# Optical rotation of an atomic vapour near an M1 line

## Statement

A parity-violating interaction gives a magnetic-dipole (M1) transition between two atomic levels of the same parity an additional electric-dipole (E1) amplitude. Let $M$ and $E_{\rm PV}$ be the reduced M1 and E1 matrix elements for absorption, and define, in SI units,

$$R=\frac{c\,\operatorname{Im}E_{\rm PV}}{M}. \tag{1}$$

Let $n(\omega)$ be the complex refractive index that the line gives the vapour when $E_{\rm PV}$ is set to zero. With $k=2\pi/\lambda$ the vacuum wavenumber, the intensity absorption coefficient is $\kappa=2k\operatorname{Im}n$. Its value at the line centre is $\kappa_0$, and $1/\kappa_0$ is the absorption length. Under the premises below, the following results hold.

**Indices.** The phases of the states can be chosen so that $M$ is real and $E_{\rm PV}$ is imaginary. Light of helicity $\pm1$ then has the index

$$n_\pm-1=(1\mp R)^2\,(n-1). \tag{2}$$

**Rotation.** Linearly polarised light that crosses a length $l$ of vapour emerges with its major axis turned by the angle $\varphi$ and with a ratio $\tanh\eta$ of minor to major axis, where

$$\varphi=\frac{4\pi l}{\lambda}\,R\,\operatorname{Re}(n-1),\qquad \eta=R\,\kappa l. \tag{3}$$

**Line shape.** The rotation is an odd, dispersive function of the detuning from the resonance frequency $\omega_0$:

$$\varphi=-R\,\kappa_0 l\;\frac{\operatorname{Im}w(u+i\beta)}{w(i\beta)},\qquad u=\frac{\omega-\omega_0}{\omega_D},\qquad \beta=\frac{\gamma}{2\omega_D}. \tag{4}$$

Here $w(\zeta)=e^{-\zeta^2}\operatorname{erfc}(-i\zeta)$ is the Faddeeva function, $\gamma$ is the homogeneous full width at half maximum, and $\omega_D$ is the Doppler half width at $1/e$ of the maximum. Both widths are angular frequencies.

**Size.** The extreme values of the rotation are $\pm f\,|R|\,\kappa_0 l$, with $f=1/2$ for a Lorentzian line and $f$ = 0.611 for a Doppler line. In both limits the peak rotation per absorption length is of order $|R|$.

## Premises and conventions

1. **Atom.** The Hamiltonian is $H_0+W$. The part $H_0$ is invariant under rotations, inversion and time reversal. The weak interaction $W$ is a rotational scalar, odd under inversion and even under time reversal. Its matrix elements are small compared with the separations of the levels that it mixes.
2. **Line.** The lower level $a$ and the upper level $b$ have angular momenta $J$ and $J'$, and have the same parity when $W=0$. Their degeneracy is that of the magnetic quantum numbers $m$ and $m'$. The line is isolated, and $M\neq0$.
3. **Coupling.** The atom couples to the light through $V=-\mathbf d\cdot\mathbf E-\boldsymbol\mu\cdot\mathbf B$, where $\mathbf d$ and $\boldsymbol\mu$ are its electric and magnetic dipole operators. The model contains no higher multipoles and no static fields.
4. **Vapour.** There are $N$ atoms per unit volume, spread equally over the sublevels of $a$. The index is calculated to first order in $N$, which requires $|n-1|\ll1$. The ends of the column do not reflect.
5. **Response.** The response is linear in the field, and the optical coherence decays at the rate $\gamma/2$. The quantities $|\omega-\omega_0|$, $\gamma$ and $\omega_D$ are small compared with $\omega_0$. Accordingly the antiresonant term is dropped, and $k=\omega_0/c$ is used in prefactors.
6. **Motion.** The atoms, of mass $m_A$, have a Maxwell distribution at temperature $T$. Their motion enters through the first-order Doppler shift.

The light travels along $+z$, and physical fields are the real parts of amplitudes multiplied by $e^{-i\omega t}$. The polarisation vectors of helicity $\sigma=\pm1$ are

$$\mathbf e_\sigma=\frac{\hat{\mathbf x}+i\sigma\hat{\mathbf y}}{\sqrt2},\qquad \hat{\mathbf z}\times\mathbf e_\sigma=-i\sigma\,\mathbf e_\sigma. \tag{5}$$

A positive $\varphi$ turns $\hat{\mathbf x}$ towards $\hat{\mathbf y}$, which is anticlockwise for an observer who faces the source.

A vector operator $\mathbf X$ has the spherical components $X_0=X_z$ and $X_\sigma=-\sigma\,\mathbf e_\sigma\cdot\mathbf X$. The Wigner–Eckart theorem is written as

$$\langle b\,m'|X_q|a\,m\rangle=\langle b\|X\|a\rangle\,C^q_{m'm},\qquad C^q_{m'm}=\frac{\langle J\,m;1\,q|J'\,m'\rangle}{\sqrt{2J'+1}}, \tag{6}$$

with real Clebsch–Gordan coefficients in the Condon–Shortley convention. Their orthogonality and reflection symmetry give

$$\sum_{m,m'}\left(C^q_{m'm}\right)^2=\frac13,\qquad C^0_{-m,-m}=(-1)^{J+1-J'}C^0_{mm}, \tag{7}$$

where the sum is taken at fixed $q$. The amplitudes in (1) are $M=\langle b\|\mu\|a\rangle$ and $E_{\rm PV}=\langle b\|d\|a\rangle$, taken between eigenstates of $H_0+W$.

## Proof

### Step 1. Parity mixing produces the E1 amplitude

The operator $\mathbf d$ is odd under inversion, so it has no matrix element between the unperturbed states $|a_0\rangle$ and $|b_0\rangle$. First-order perturbation theory mixes into each of them the eigenstates $|p\rangle$ of $H_0$ that have the opposite parity:

$$|a\rangle=|a_0\rangle+\sum_p|p\rangle\frac{\langle p|W|a_0\rangle}{E_a-E_p},$$

and likewise for $|b\rangle$, with unperturbed energies in the denominators. To first order in $W$,

$$\langle b|\mathbf d|a\rangle=\sum_p\left[\frac{\langle b_0|\mathbf d|p\rangle\langle p|W|a_0\rangle}{E_a-E_p}+\frac{\langle b_0|W|p\rangle\langle p|\mathbf d|a_0\rangle}{E_b-E_p}\right]. \tag{8}$$

The operator $\boldsymbol\mu$ is even under inversion and does not connect $|p\rangle$ with $|a_0\rangle$ or $|b_0\rangle$. Hence $M$ has no first-order correction, and $R$ is of first order in $W$. Because $W$ is a scalar, the perturbed states keep their angular momenta, and (6) applies to them.

### Step 2. Time reversal fixes the relative phase

The antiunitary time-reversal operator $\mathcal T$ commutes with $H_0+W$, so by premise 2 it maps each level onto itself. The overall phase of each level can then be chosen so that

$$\mathcal T|J\,m\rangle=(-1)^{J-m}|J,-m\rangle.$$

Let $\mathcal T X_z\mathcal T^{-1}=\tau X_z$, with $\tau=+1$ for $\mathbf d$ and $\tau=-1$ for $\boldsymbol\mu$. An antiunitary operator turns a scalar product into its complex conjugate, and therefore

$$\langle b\,m|X_z|a\,m\rangle^*=\tau\,(-1)^{J'-J}\,\langle b,-m|X_z|a,-m\rangle.$$

The sign has been simplified with the fact that $2(J-m)$ is even. Insert (6) on both sides, choose an $m$ with $C^0_{mm}\neq0$, and use the second relation of (7). The result is

$$\langle b\|X\|a\rangle^*=-\tau\,\langle b\|X\|a\rangle.$$

Thus $M$ is real and $E_{\rm PV}$ is imaginary, so that (1) becomes

$$E_{\rm PV}=iR\,\frac{M}{c}. \tag{9}$$

A different choice of the phases of the two levels multiplies $M$ and $E_{\rm PV}$ by the same factor. The ratio $cE_{\rm PV}/M=iR$ is independent of that choice.

### Step 3. The two amplitudes interfere

Take a circular wave with electric amplitude $\mathcal E\,\mathbf e_\sigma$. To first order in $N$, the field that drives an atom obeys the vacuum relation $\mathbf B=\hat{\mathbf z}\times\mathbf E/c$. By (5) its magnetic amplitude is $-i\sigma\mathcal E\,\mathbf e_\sigma/c$. The part of $V$ that causes absorption is then

$$V_{\rm abs}=-\frac{\mathcal E}{2}\,e^{-i\omega t}\;\mathbf e_\sigma\cdot\left(\mathbf d-\frac{i\sigma}{c}\boldsymbol\mu\right).$$

It couples $|a\,m\rangle$ to the single state $|b,m+\sigma\rangle$. With (6) and (9), the matrix element of the operator factor is

$$g_m=\left\langle b,m+\sigma\left|\,\mathbf e_\sigma\cdot\left(\mathbf d-\frac{i\sigma}{c}\boldsymbol\mu\right)\right|a\,m\right\rangle=\frac{iM}{c}\,(1-\sigma R)\,C^\sigma_{m+\sigma,m}. \tag{10}$$

The factor $i$ in (9) matches the factor $i$ between the magnetic and electric amplitudes of the wave. The two contributions therefore add for one helicity and subtract for the other. The sum rule in (7) gives the average over the lower sublevels:

$$\overline{|g|^2}=\frac{1}{2J+1}\sum_m|g_m|^2=\frac{M^2\,(1-\sigma R)^2}{3c^2\,(2J+1)}. \tag{11}$$

### Step 4. The induced moments determine the index

Consider an atom at rest, and measure energies from level $a$. To first order in the field its state is $|a\,m\rangle+\chi\,|b,m+\sigma\rangle$. The Schrödinger equation with the damping of premise 5 reads

$$i\hbar\dot\chi=\hbar\left(\omega_0-\frac{i\gamma}{2}\right)\chi-\frac{\mathcal E}{2}\,g_m\,e^{-i\omega t}.$$

Its steady solution is

$$\chi=\frac{\mathcal E g_m}{2\hbar}\,L\,e^{-i\omega t},\qquad L=\frac{1}{\omega_0-\omega-i\gamma/2}. \tag{12}$$

The induced electric dipole is $\chi\,\langle a\,m|\mathbf d|b,m+\sigma\rangle$ plus its complex conjugate. Its complex amplitude is therefore $(\mathcal E g_mL/\hbar)\langle a\,m|\mathbf d|b,m+\sigma\rangle$, and the magnetic dipole follows on replacing $\mathbf d$ by $\boldsymbol\mu$. By (6) both vectors lie along $\mathbf e_\sigma$.

Averaging over $m$ and multiplying by $N$ gives the polarisation $P\,\mathbf e_\sigma$ and the magnetisation $\mathcal M\,\mathbf e_\sigma$. The adjoint of the operator in (10) is $\mathbf e_\sigma^*\cdot(\mathbf d+i\sigma\boldsymbol\mu/c)$, and its matrix element from $b$ to $a$ is $g_m^*$. It follows that

$$P+\frac{i\sigma}{c}\,\mathcal M=\frac{N\,\overline{|g|^2}}{\hbar}\,L\,\mathcal E. \tag{13}$$

For fields proportional to $e^{in_\sigma kz}$, the laws of Faraday and of Ampère and Maxwell are

$$\mathbf B=\frac{n_\sigma}{c}\,\hat{\mathbf z}\times\mathbf E,\qquad \frac{n_\sigma}{c}\,\hat{\mathbf z}\times\left(\frac{\mathbf B}{\mu_0}-\mathcal M\,\mathbf e_\sigma\right)=-(\varepsilon_0\mathcal E+P)\,\mathbf e_\sigma.$$

Eliminating $\mathbf B$ with (5) and $\varepsilon_0\mu_0c^2=1$ gives

$$(n_\sigma^2-1)\,\varepsilon_0\mathcal E=P+\frac{i\sigma n_\sigma}{c}\,\mathcal M.$$

To first order in $N$, the left side is $2(n_\sigma-1)\varepsilon_0\mathcal E$ and the right side is the combination (13). With (11),

$$n_\sigma-1=(1-\sigma R)^2\,S\,L,\qquad S=\frac{\mu_0NM^2}{6\hbar\,(2J+1)}. \tag{14}$$

An atom with velocity $v$ along $z$ sees the frequency $\omega-kv$. The Maxwell weight of $s=v/v_0$ is $e^{-s^2}/\sqrt\pi$, where $v_0=\sqrt{2k_BT/m_A}$. With $\omega_D=kv_0$ and $\zeta=u+i\beta$, the factor $L$ is replaced by its average

$$\langle L\rangle=\frac{1}{\sqrt\pi\,\omega_D}\int_{-\infty}^{\infty}\frac{e^{-s^2}\,ds}{s-\zeta}=\frac{i\sqrt\pi}{\omega_D}\,w(\zeta). \tag{15}$$

The last equality is the integral representation of $w$, valid for $\beta>0$. This average is the same for both helicities. Setting $R=0$ identifies $n-1=S\langle L\rangle$, and (14) becomes (2).

### Step 5. The difference of the indices turns the polarisation

Let the incident polarisation be $\hat{\mathbf x}=(\mathbf e_++\mathbf e_-)/\sqrt2$. Each circular component propagates with its own index, so the field after a length $l$ is proportional to

$$\frac{e^{in_+kl}\,\mathbf e_++e^{in_-kl}\,\mathbf e_-}{\sqrt2}=e^{i\bar nkl}\left(\hat{\mathbf x}\cos\Theta+\hat{\mathbf y}\sin\Theta\right),$$

where $\bar n=(n_++n_-)/2$ and $\Theta=kl\,(n_--n_+)/2$. Since $(1+R)^2-(1-R)^2=4R$, equation (2) gives

$$\Theta=2kl\,R\,(n-1). \tag{16}$$

Write the complex angle as $\Theta=\varphi+i\eta$. The addition theorems give

$$\hat{\mathbf x}\cos\Theta+\hat{\mathbf y}\sin\Theta=\cosh\eta\,(\hat{\mathbf x}\cos\varphi+\hat{\mathbf y}\sin\varphi)+i\sinh\eta\,(-\hat{\mathbf x}\sin\varphi+\hat{\mathbf y}\cos\varphi).$$

The two brackets are orthogonal unit vectors, and their coefficients are a quarter period out of phase. The field therefore traces an ellipse whose major axis lies at the angle $\varphi$ and whose axis ratio is $\tanh\eta$. A positive $\eta$ means an excess of positive helicity. The real and imaginary parts of (16), with $2k=4\pi/\lambda$ and $\kappa=2k\operatorname{Im}n$, are the two relations (3).

The same expressions, with $\bar n-1=(1+R^2)(n-1)$, give the transmitted fraction of the intensity as $e^{-(1+R^2)\kappa l}\cosh2\eta$. To first order in $R$ this is $e^{-\kappa l}$.

### Step 6. Line shape and peak rotation

Equation (15) and $n-1=S\langle L\rangle$ give

$$\operatorname{Re}(n-1)=-\frac{\sqrt\pi\,S}{\omega_D}\operatorname{Im}w(\zeta),\qquad \kappa=\frac{2\sqrt\pi\,kS}{\omega_D}\operatorname{Re}w(\zeta). \tag{17}$$

At the line centre $w(i\beta)=e^{\beta^2}\operatorname{erfc}\beta$ is real, so

$$\kappa_0=\frac{2\sqrt\pi\,kS}{\omega_D}\,w(i\beta). \tag{18}$$

Eliminating $S$ between (17) and (18) and inserting the result in (3) proves (4).

The substitution $s\to-s$ in (15) shows that $w(-u+i\beta)=w(u+i\beta)^*$. Hence $\varphi$ is odd in the detuning and vanishes at the line centre, while $\kappa$ and $\eta$ are even. The definition of $w$ gives $w'=-2\zeta w+2i/\sqrt\pi$. The extrema of $\varphi$ therefore lie at $u=\pm u_m$, where

$$\operatorname{Im}\left[(u_m+i\beta)\,w(u_m+i\beta)\right]=\frac{1}{\sqrt\pi},\qquad f=\frac{\operatorname{Im}w(u_m+i\beta)}{w(i\beta)}. \tag{19}$$

**Lorentzian line.** For $\omega_D\to0$ the average $\langle L\rangle$ reduces to (12). With $\xi=2(\omega-\omega_0)/\gamma$,

$$L=\frac{2}{\gamma}\,\frac{-\xi+i}{1+\xi^2},\qquad \kappa_0=\frac{4kS}{\gamma},\qquad \varphi=-R\,\kappa_0l\,\frac{\xi}{1+\xi^2}.$$

The derivative of $\xi/(1+\xi^2)$ vanishes at $\xi=\pm1$, where the function equals $\pm1/2$. Thus $f=1/2$, and the rotation from peak to peak is $|R|$ per absorption length.

**Doppler line.** For $\beta\to0$ one has $w(0)=1$ and

$$\operatorname{Im}w(u)=\frac{2}{\sqrt\pi}\,D(u),\qquad D(u)=e^{-u^2}\int_0^ue^{s^2}\,ds.$$

Condition (19) becomes $2u_mD(u_m)=1$, so that $f=1/(\sqrt\pi\,u_m)$. The positive root is $u_m$ = 0.924, which gives $f$ = 0.611. This completes the proof.

## Illustration: a model of the bismuth line at 876 nm

Take atoms of mass 209 amu at $T$ = 1500 K, with $N$ = 2 × 10¹⁵ cm$^{-3}$ in a column of length $l$ = 1 m. The line at $\lambda$ = 876 nm is represented by a model with these assumed parameters:

- a single component with $J=J'$ = 1.5 and no hyperfine structure;
- $M$ = 1.5 $\mu_B$, where $\mu_B$ is the Bohr magneton;
- $\operatorname{Im}E_{\rm PV}$ = 5 × 10⁻¹⁰ $ea_0$, where $e$ is the elementary charge and $a_0$ the Bohr radius;
- $\gamma/2\pi$ = 100 MHz.

The results that follow, including the sign of the rotation, are those of this model.

Equation (1) gives $R$ = 9.14 × 10⁻⁸. The thermal speed is $v_0$ = 345 m/s, so $\omega_D/2\pi$ = 394 MHz, $\beta$ = 0.127 and $w(i\beta)$ = 0.872.

Equation (14) gives $S$ = 192 s$^{-1}$. By (18) the absorption length is $1/\kappa_0$ = 0.582 m, and the optical depth at the line centre is $\kappa_0l$ = 1.72. The small quantities of premises 4 and 5 are $|n-1|=\kappa_0/2k$ = 1.20 × 10⁻⁷ at the line centre and $\omega_D/\omega_0$ = 1.15 × 10⁻⁶.

Equations (3), (4) and (17) give the following values above resonance. Below resonance $\varphi$ changes sign, while $\eta$ and the transmission stay the same.

| $u$ | Detuning (MHz) | $\varphi$ (nrad) | $\eta$ | Transmission $e^{-\kappa l}$ |
|---|---|---|---|---|
| 0 | 0 | 0 | 1.57 × 10⁻⁷ | 0.179 |
| 1/2 | 197 | -70.6 | 1.27 × 10⁻⁷ | 0.250 |
| $u_m$ | 390 | -94.0 | 6.86 × 10⁻⁸ | 0.472 |
| 2 | 789 | -59.3 | 8.22 × 10⁻⁹ | 0.914 |
| 4 | 1577 | -26.3 | 8.95 × 10⁻¹⁰ | 0.990 |

The solution of (19) is $u_m$ = 0.989, with $f$ = 0.599, which lies between the Lorentzian and Doppler values. The peak rotation of the model vapour is $|\varphi|=f|R|\kappa_0l$ = 9.40 × 10⁻⁸ rad, positive below resonance and negative above it. This amounts to 5.47 × 10⁻⁸ rad per absorption length.

The plot below shows the rotation $\varphi$ and the ellipticity $\eta$ of the model vapour against the detuning $u$, for $R$ = 9.14 × 10⁻⁸, $\beta$ = 0.127 and $\kappa_0l$ = 1.72. The rotation passes through zero at the line centre, where $\eta$ is largest, and has its extrema at $u=\pm u_m$. In the wings it falls off much more slowly than $\eta$, which follows the absorption profile.

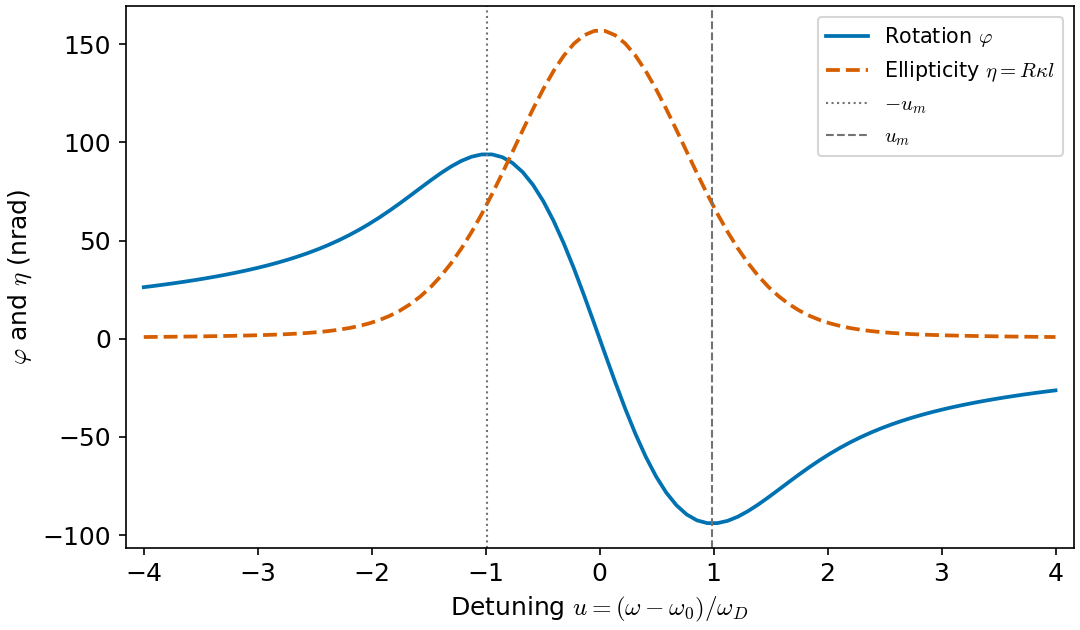

